# When density-density terms are enough for two tilted spins

The error isn't set by the angle between the spins, so "parallel" does not mean "safe". In panel (a), follow the diagonal from lower left to upper right. The spins stay parallel all the way, yet the colour changes from dark to bright and back.

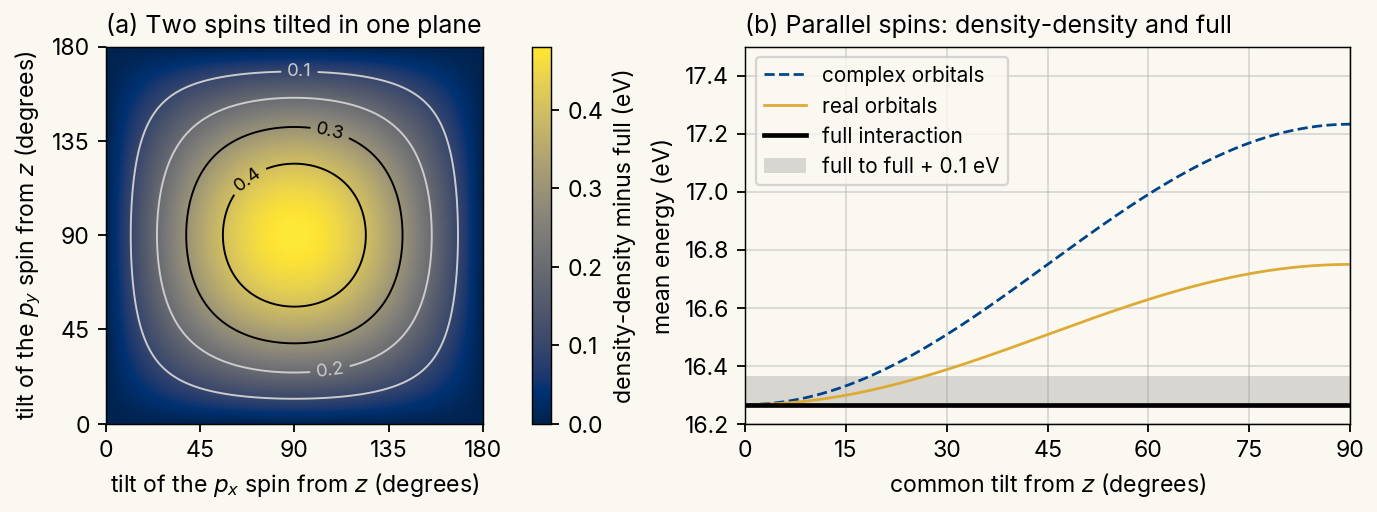

Now follow any edge of the map: one spin lies along $z$, and the error vanishes however the other points. The density-density form omits the spin-flip term, which contributes to the mean energy here only if both spins have a component perpendicular to $z$. For real orbitals, the missing part is

$$\Delta E=\tfrac{J}{2}\sin\theta_x\sin\theta_y,$$

with $\theta_x,\theta_y$ the two tilts and $J=0.966$ eV the exchange integral (unscreened, from a Hartree–Fock nitrogen atom).

If you can accept 0.1 eV, parallel spins need $\sin^2\theta\le 0.2/0.966=0.207$. **The simple form is then good enough up to about 27° from the $z$ axis, in either direction along it.** That is where the yellow curve leaves the grey band in panel (b).

Check your orbitals before using that limit. For $p_x\pm ip_y$ the exchange integral is $2J$, doubling the error at each tilt. Your limit is then where the dashed curve leaves the band.